# Does a charge-trap cell that captures few electrons program with a slope below 1?

**Question.** I am modelling a TANOS cell (TaN gate, alumina, silicon nitride, silicon oxide, silicon) under incremental-step programming. The gate pulses rise by 0.2 V each and last 100 microseconds. Injection is uniform over the channel, and I let the nitride trap a constant fraction $\eta$ of the injected electrons, with an assumed $\eta$ = 0.25. Should the threshold then climb by $\eta$ volts per volt of gate staircase, or by one volt per volt? And where does $\eta$ show up?

---

**Answer.** It climbs by one volt per volt once the staircase has settled. The capture fraction sets the gate voltage at which this line lies. The five problems below build this up.

Conventions: $J>0$ is the magnitude of the injected electron current density, and $V_G$ is measured from the grounded channel. The threshold $V_T$ is read after each pulse. Trapped charge stays in place, and no other current changes it.

## Problem 1: What does the tunnel current see?

Electrons of areal charge $-Q$ sit at a fixed centroid in the nitride. The capacitance per area is $C_g$ from centroid to gate and $C_s$ from centroid to channel. Show that a current set by the tunnel-oxide field depends on $V_G-V_T$ alone, and find $dV_T/dt$.

**Solution.** Let $D$ be the displacement in the tunnel oxide, pointing from gate to channel. Gauss's law across the charge sheet makes the displacement on the gate side $D+Q$. Collect the work-function difference and the silicon surface potential in a term $\Phi$, taken as constant during programming. Then

$$V_G-\Phi=\frac{D}{C_s}+\frac{D+Q}{C_g}
\quad\Rightarrow\quad
D=\frac{C_sC_g}{C_s+C_g}\left(V_G-\Phi-\frac{Q}{C_g}\right).$$

Threshold is a fixed condition of the silicon surface, so it needs a fixed $D$ and a fixed surface potential. The trapped charge therefore shifts it by $Q/C_g$:

$$V_T=V_{T,i}+\frac{Q}{C_g},$$

where $V_{T,i}$ is the threshold without trapped charge. Eliminating $Q$ leaves $D$ as a function of $V_G-V_T$, and so is $J$. With $dQ/dt=\eta J$,

$$\frac{dV_T}{dt}=\frac{\eta}{C_g}\,J(V_G-V_T).$$

## Problem 2: Why is the settled slope 1?

Pulse $n$ has gate voltage $V_{G,n}=V_{G,n-1}+\Delta V$, with $\Delta V>0$, and duration $\tau$. Let $J(u)$ be positive, smooth and strictly increasing, with $J\to0$ for $u\to-\infty$ and $J\to\infty$ for $u\to\infty$. Show that $(V_{T,n}-V_{T,n-1})/\Delta V\to1$ for every $\eta>0$.

**Solution.** Follow the overdrive $u=V_G-V_T$. During a pulse $V_G$ is constant, so $\dot u=-\eta J(u)/C_g$. A pulse that starts at overdrive $w$ ends at $\phi(w)<w$, fixed by

$$\int_{\phi(w)}^{w}\frac{du}{J(u)}=\frac{\eta\tau}{C_g}
\quad\Rightarrow\quad
\phi'(w)=\frac{J(\phi(w))}{J(w)},\qquad 0<\phi'(w)<1.$$

The threshold gain in that pulse is $L(w)=w-\phi(w)$. It increases with $w$, because $L'=1-\phi'>0$. It also passes through $\Delta V$:

- For $w\to-\infty$, $L(w)\le\eta\tau J(w)/C_g\to0$.
- If $L(w)\le\Delta V$ held at arbitrarily large $w$, the overdrive would stay at or above $w-\Delta V$ during the pulse. That gives $L(w)\ge\eta\tau J(w-\Delta V)/C_g$, which grows without bound, a contradiction.

So there is one overdrive $u^*$ with $L(u^*+\Delta V)=\Delta V$.

Let $u_n$ be the overdrive at the end of pulse $n$. The next step lifts it by $\Delta V$, so

$$u_{n+1}=\phi(u_n+\Delta V)=u_n+\Delta V-L(u_n+\Delta V).$$

If $u_n<u^*$, the gain is below $\Delta V$ and $u_{n+1}>u_n$. Since $\phi$ is increasing, $u_{n+1}<\phi(u^*+\Delta V)=u^*$ as well. The sequence rises, is bounded, and by continuity converges to the one fixed point $u^*$. From above it falls to $u^*$ by the same argument. Hence

$$\frac{V_{T,n}-V_{T,n-1}}{\Delta V}=1-\frac{u_n-u_{n-1}}{\Delta V}\longrightarrow1.$$

A smaller $\eta$ changes $u^*$ and leaves this limit alone.

## Problem 3: What is the whole curve for an exponential current?

Take $J=J_r\exp[(V_G-V_T-U_r)/v_0]$, where $J_r$ is the current density at the reference overdrive $U_r$ and $v_0>0$. Find $V_{T,n}$ from the threshold $V_{T,0}$ before the first pulse.

**Solution.** The equation of Problem 1 becomes linear in $e^{V_T/v_0}$:

$$\frac{d}{dt}e^{V_T/v_0}=\frac{\eta J_r}{C_gv_0}\,e^{(V_G-U_r)/v_0}.$$

The right side is constant during a pulse. With $k=J_r\tau/(C_gv_0)$, pulse $j$ adds $\eta k\,e^{(V_{G,j}-U_r)/v_0}$. Put $r=e^{-\Delta V/v_0}$ and sum the geometric series:

$$e^{V_{T,n}/v_0}=e^{V_{T,0}/v_0}+\eta k\,\frac{1-r^n}{1-r}\,e^{(V_{G,n}-U_r)/v_0}.$$

As $n$ grows, the last exponential outgrows the starting term and $r^n\to0$. The curve approaches the line

$$V_T=V_G-u^*,\qquad u^*=U_r+v_0\ln\frac{1-r}{\eta k}.$$

Its slope is 1, as Problem 2 requires.

## Problem 4: Where does the capture fraction go?

Compare a cell with $0<\eta<1$ to one with $\eta=1$ and otherwise equal parameters.

**Solution.** In $u^*$ the capture fraction contributes the separate term

$$d=v_0\ln\frac1\eta.$$

At equal $V_G$ the settled line lies lower by $d$. Because its slope is 1, it also reaches a given $V_T$ at a gate voltage higher by $d$. The delay amounts to $d/\Delta V$ steps.

The early part of the curve obeys a matching rule. Since $\eta\,e^{V_G/v_0}=e^{(V_G-d)/v_0}$, raising every pulse of the low-capture cell by $d$ gives it the same $V_{T,n}$ as the full-capture cell, pulse by pulse, from the same $V_{T,0}$. If both cells receive the same staircase, their separation starts at zero and tends to $d$.

## Problem 5: Your TANOS staircase

Apply the result to steps of 0.2 V and pulses of 100 microseconds, starting at $V_{G,1}$ = 12 V with $V_{T,0}$ = 0 V.

The model cell has these assumed parameters:

- alumina: thickness 15 nm, relative permittivity 9;
- nitride: thickness 6 nm, relative permittivity 7, charge centroid at mid-thickness;
- tunnel current: $J_r$ = 10⁻³ A/cm² at $U_r$ = 13 V, with $v_0$ = 0.5 V.

**Solution.** The alumina and half the nitride lie in series between centroid and gate:

$$C_g=\frac{\varepsilon_0}{t_{\rm Al}/\varepsilon_{\rm Al}+t_{\rm N}/(2\varepsilon_{\rm N})}.$$

This gives $C_g$ = 4.23 × 10⁻⁷ F/cm². A settled pulse must trap $C_g\Delta V/q$ = 5.28 × 10¹¹ electrons per cm², where $q$ is the elementary charge. At $\eta$ = 0.25 it must inject $1/\eta$ times as many, 2.11 × 10¹² per cm².

The overdrive that supplies them is $u^*$ = 13.5 V at the end of each settled pulse, against 12.8 V for full capture. The formula of Problem 3 gives the following curve, where "slope" is the threshold gain of that pulse divided by $\Delta V$.

| Pulse | $V_G$ (V) | $V_T$ (V), $\eta=1$ | Slope, $\eta=1$ | $V_T$ (V), $\eta$ = 0.25 | Slope, $\eta$ = 0.25 |
|---|---|---|---|---|---|
| 1 | 12.0 | 0.031 | 0.155 | 0.008 | 0.040 |
| 10 | 13.8 | 1.038 | 0.869 | 0.505 | 0.600 |
| 20 | 15.8 | 2.982 | 0.997 | 2.293 | 0.988 |
| 30 | 17.8 | 4.981 | 1.000 | 4.288 | 1.000 |

At pulse 30 both slopes differ from 1 by less than 0.001. The two thresholds are then 0.693 V apart, and the delay formula gives $d$ = 0.693 V, or 3.47 steps of the staircase.

The two threshold curves start almost together and end up parallel, with the low-capture cell below the full-capture cell. They join the values of $V_T$ after each pulse, plotted against $V_G$ for $\eta=1$ and $\eta$ = 0.25, with steps of 0.2 V, pulses of 100 microseconds and the other cell parameters held fixed. The straight line is $V_G-u^*$ for $\eta$ = 0.25: it has slope 1, and the lower curve merges into it.

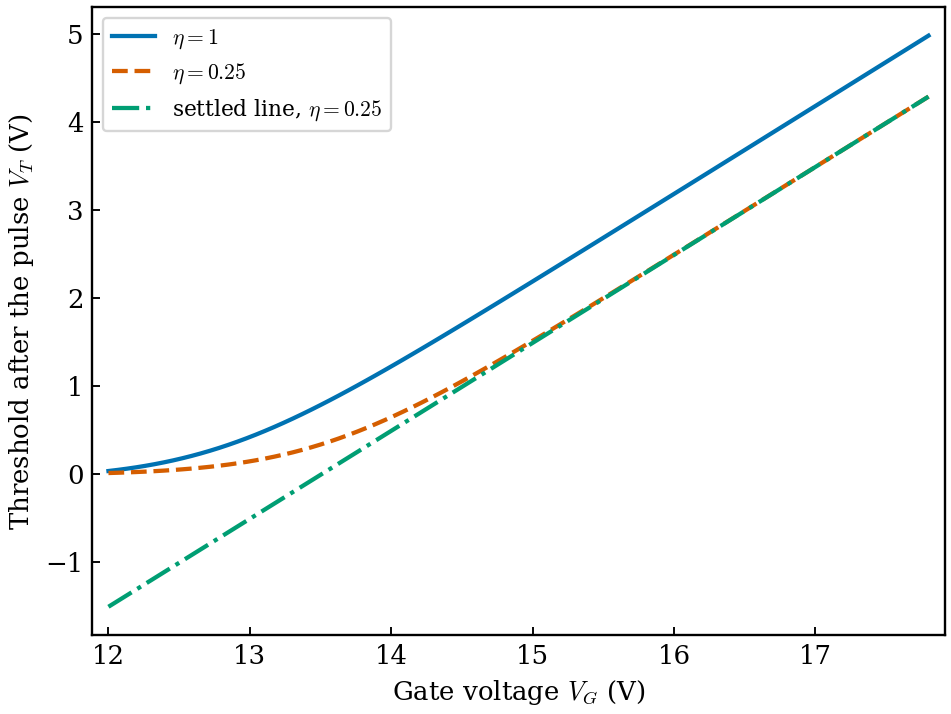

So in this model the cell gains 0.2 V of threshold per settled pulse, whether it traps all injected electrons or the fraction 0.25. The lower capture fraction is paid for with a higher gate voltage, by $v_0\ln(1/\eta)$.